\section*{Jackson criterion on a diamond (111) face: the assumption of equivalent sites}

\subsection*{Statement}

Let a crystal meet its melt at the melting temperature $T_m$, with latent heat $L$ per atom. Each lattice site has $z$ nearest neighbours, of which $z_{\mathrm{in}}$ lie in the same growth layer. The two-level mean-field model has four premises.

\begin{enumerate}
\item Each site is solid or liquid. One layer is partly solid; all sites below it are solid and all sites above it are liquid.
\item A bond between two solid sites has energy $-2L/z$ and every other bond has energy zero. The entropy of a liquid site exceeds that of a solid site by $L/T_m$.
\item The sites of the layer are occupied independently.
\item All sites of the layer have the same probability $x$ of being solid.
\end{enumerate}

The free energy per site of the layer, in units of $kT_m$ and measured from the empty layer, is then
\begin{equation}
f_J = a\,x(1-x)+x\ln x+(1-x)\ln(1-x),\qquad a=\frac{L}{kT_m}\,\frac{z_{\mathrm{in}}}{z}.
\label{eq:jackson}
\end{equation}
The face is called rough when half coverage is a local minimum of the free energy, and smooth when it is a local maximum. Equation~\eqref{eq:jackson} gives a rough face for $a<2$ and a smooth face for $a>2$.

On a (111) face of the diamond lattice, $z=4$, $z_{\mathrm{in}}=3$, and the layer contains two kinds of site. If premise 4 is relaxed to one probability for each kind of site, uniform along the layer, and premises 1--3 are kept, the first correction to the free energy at mean coverage $x$ is
\begin{equation}
\Delta f_1=-\frac{a^2\,x(1-x)}{18\,[1+2a\,x(1-x)]}.
\label{eq:first}
\end{equation}
It raises the threshold from $2$ to $2+1/18=2.056$. Minimisation without expansion gives $a_c=2.058$, which is 2.9\,\% above Jackson's value. For a model of the germanium (111) face with an assumed entropy of fusion $L/kT_m=3.6$, the face remains smooth, and the free-energy barrier at half coverage falls by 25\,\%.

\subsection*{Where the assumption enters}

Let there be $N_s$ solid sites, $N_{ss}$ solid--solid bonds and $N_{sl}$ solid--liquid bonds. Counting the bonds of the solid sites gives $zN_s=2N_{ss}+N_{sl}$, so the energy is $-LN_s+(L/z)N_{sl}$. At $T_m$ the entropy lost on freezing adds $LN_s$ to the free energy and cancels the first term. What remains is a cost per solid--liquid bond of
\begin{equation}
w=\frac{L}{z\,kT_m}=\frac{a}{z_{\mathrm{in}}}
\end{equation}
in units of $kT_m$.

A layer of $N$ sites has $Nz_{\mathrm{in}}/2$ internal bonds. By premises 3 and 4, each joins unlike sites with probability $2x(1-x)$, and together they contribute $a\,x(1-x)$ per site. The layer also has $N(z-z_{\mathrm{in}})/2$ bonds to the solid below and as many to the liquid above. A downward bond costs $w$ when its site in the layer is liquid, and an upward bond costs $w$ when that site is solid. Premise 4 makes these probabilities $1-x$ and $x$. Their sum is constant, so the bonds that leave the layer drop out. Adding the entropy of independent sites gives Eq.~\eqref{eq:jackson}.

Put $m=2x-1$ and write the mixing term as
\begin{equation}
g(m)=\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2},
\end{equation}
for which $g'=\operatorname{artanh}m$ and $g''=1/(1-m^2)$. Then $f_J=a(1-m^2)/4+g(m)$ has curvature $1-a/2$ at $m=0$, and its stationary points obey $\operatorname{artanh}m=am/2$. The ratio $(\operatorname{artanh}m)/m$ rises from 1 to infinity on $0<m<1$. A pair of minima therefore leaves half coverage continuously at $a=2$ and approaches the empty and the full layer as $a$ grows.

\subsection*{Free energy with two sublattices}

In the diamond lattice one of the four tetrahedral bonds of each atom is parallel to $[111]$. The other three join the atom to a neighbouring (111) plane, and the two planes form a puckered honeycomb bilayer. This bilayer is taken as the growth layer. Each site of its lower plane, A, has its fourth bond pointing down into the solid. Each site of its upper plane, B, has its fourth bond pointing up into the melt.

Relax premise 4 by giving each plane its own uniform probability of being solid,
\begin{equation}
x_A=\frac{1+m+s}{2},\qquad x_B=\frac{1+m-s}{2},
\end{equation}
so that the mean coverage is still $x=(1+m)/2$ and $s=x_A-x_B$. With $w=a/3$, the $3N/2$ internal bonds contribute per site
\begin{equation}
\frac{3w}{2}\,[x_A(1-x_B)+x_B(1-x_A)]=\frac a4\,(1-m^2+s^2).
\end{equation}
The $N/2$ downward and $N/2$ upward bonds contribute
\begin{equation}
\frac w2\,[(1-x_A)+x_B]=\frac a6\,(1-s),
\end{equation}
which now depends on the state of the layer. Subtracting the value $a/6$ of the empty layer and adding the mixing terms gives
\begin{equation}
f(m,s)=\frac a4\,(1-m^2+s^2)-bs+\frac{g(m+s)+g(m-s)}{2},\qquad b=\frac a6.
\label{eq:full}
\end{equation}
Premise 4 in its original form is the constraint $s=0$, under which $f=f_J$.

With $s$ free and each plane uniform, the free energy at given coverage is $F(m)=\min_s f(m,s)$. Because $f$ is strictly convex in $s$, the minimum is the single root of
\begin{equation}
\frac{\partial f}{\partial s}=\frac{as}{2}-b+\frac{\operatorname{artanh}(m+s)-\operatorname{artanh}(m-s)}{2}=0.
\label{eq:s}
\end{equation}
This derivative equals $-b$ at $s=0$ and diverges to $+\infty$ as $s\to1-|m|$, so the root is positive. Its last term is then positive too, which requires $as/2<b$. Hence $0<s<1/3$: the plane bonded to the solid is the more fully covered one.

\subsection*{The first correction}

Treat the bias $b$ as an expansion parameter at fixed $a$ and $m$, and let $y=x(1-x)=(1-m^2)/4$. Expansion of Eq.~\eqref{eq:full} in $s$ gives
\begin{equation}
f=f_J-bs+\frac12\left(\frac a2+\frac{1}{4y}\right)s^2+O(s^4).
\label{eq:quad}
\end{equation}
The quadratic has its minimum at $s_1$ and lowers the free energy by $|\Delta f_1|$, where
\begin{equation}
s_1=\frac{4by}{1+2ay},\qquad \Delta f_1=-\frac{2b^2y}{1+2ay}.
\label{eq:s1}
\end{equation}
Thus $F=f_J+\Delta f_1+O(b^4)$, and $b=a/6$ yields Eq.~\eqref{eq:first}. The remainder in Eq.~\eqref{eq:quad} cannot be negative, since $g''''(m)=(2+6m^2)/(1-m^2)^3>0$. It follows that
\begin{equation}
f_J+\Delta f_1\le F<f_J ,
\end{equation}
so the first correction bounds the size of the whole correction at each coverage $0<x<1$.

The magnitude of $\Delta f_1$ increases with $y$ and is greatest at half coverage. The correction therefore favours the rough state. At $m=0$ the curvature becomes
\begin{equation}
F''(0)=1-\frac a2+\frac{b^2}{(1+a/2)^2}+O(b^4).
\end{equation}
It vanishes at $a=2+b^2/2+O(b^4)$. Inserting $b=1/3$, the value at the uncorrected threshold, gives $2+1/18$.

\subsection*{The threshold without expansion}

Let $s_0$ be the root of Eq.~\eqref{eq:s} at $m=0$. Since $f$ is even in $m$, the mixed derivative $\partial^2f/\partial m\,\partial s$ vanishes there, and
\begin{equation}
\operatorname{artanh}s_0=\frac a6\,(1-3s_0),\qquad F''(0)=\frac{1}{1-s_0^2}-\frac a2 .
\label{eq:half}
\end{equation}
With $0<s_0<1/3$, the curvature is positive for $a\le2$ and negative for $a\ge9/4$. Setting it to zero and eliminating $a$ gives
\begin{equation}
(1-s_c^2)\operatorname{artanh}s_c+s_c=\frac13,\qquad a_c=\frac{2}{1-s_c^2}.
\label{eq:crit}
\end{equation}
The left side of the first equation has slope $2-2s_c\operatorname{artanh}s_c$, which is positive on this interval. There is thus one root, $s_c=0.1683$, and one threshold, $a_c=2.058$. Both follow from premises 1--3, the uniform probability within each plane and the lattice geometry, with no material parameter.

To find how half coverage loses stability, put $s=s_c+\delta$ at $a=a_c$. The leading terms of $f-f(0,s_c)$ are
\begin{equation}
\frac{\delta^2}{1-s_c^2}+\frac{s_c\,m^2\delta}{(1-s_c^2)^2}+\frac{(1+3s_c^2)\,m^4}{12\,(1-s_c^2)^3}.
\end{equation}
Their minimum lies at $\delta=-s_cm^2/[2(1-s_c^2)]$, which leaves
\begin{equation}
F(m)-F(0)=\frac{m^4}{12\,(1-s_c^2)^3}+O(m^6).
\end{equation}
The quartic coefficient is positive, so two minima grow continuously out of half coverage as $a$ passes $a_c$.

\subsection*{Size for a model of germanium (111)}

Germanium has the diamond structure (as listed in the compilation by Toher, 2017). The assumed $L/kT_m=3.6$ gives $a=2.70$ and $b=0.450$; the values in the table belong to this model.

The minima $\pm m_*$ of $F$ satisfy Eq.~\eqref{eq:s} together with $\partial f/\partial m=0$. The latter reads $\operatorname{artanh}(m+s)+\operatorname{artanh}(m-s)=am$, and the addition theorem for $\tanh$ turns it into
\begin{equation}
s^2=1+m^2-2m\coth(am).
\end{equation}
Substitution in Eq.~\eqref{eq:s} leaves one equation for $m_*$. Define the barrier as the free energy per site at half coverage minus that at the minima, with each plane uniform in both states. The table gives the results for the three free energies, with energies in units of $kT_m$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $f_J$ & $f_J+\Delta f_1$ & $F$ \\
\hline
$x_A-x_B$ at half coverage & $0$ & $0.191$ & $0.190$ \\
Coverage at the upper minimum & $0.893$ & $0.866$ & $0.865$ \\
Free energy at half coverage & $-0.0181$ & $-0.0612$ & $-0.0611$ \\
Free energy at the minima & $-0.0822$ & $-0.1095$ & $-0.1089$ \\
Barrier & $0.0641$ & $0.0483$ & $0.0478$ \\
\hline
\end{tabular}
\end{center}

At half coverage the two planes have $x_A=0.595$ and $x_B=0.405$. This difference lowers the free energy more at half coverage than at the minima. The barrier falls by 25\,\% with the first correction and by 25\,\% with the full minimisation, and the minima move towards half coverage.

Two minima with a maximum at half coverage between them, the mark of a smooth face, persist in all three free energies, plotted against the coverage $x$ for $a=2.70$ and $b=0.450$. Giving each plane its own probability lowers the curve most in the middle, which reduces the barrier. The first correction $f_J+\Delta f_1$ lies just below $F$ and nearly coincides with it at every coverage.

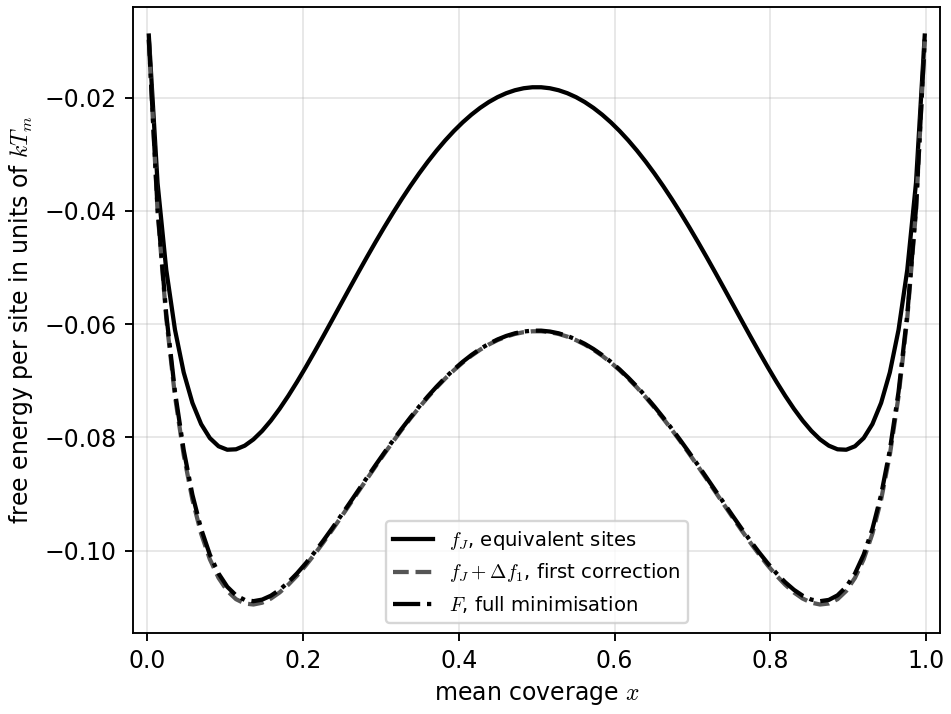

In terms of the entropy of fusion, $L/kT_m=4a/3$, relaxing premise 4 to one probability for each plane changes the classification of a diamond (111) face from smooth to rough in the interval $8/3<L/kT_m<2.744$. The model value 3.6 lies above this interval, so the model face is smooth whether the two planes share one probability or each has its own.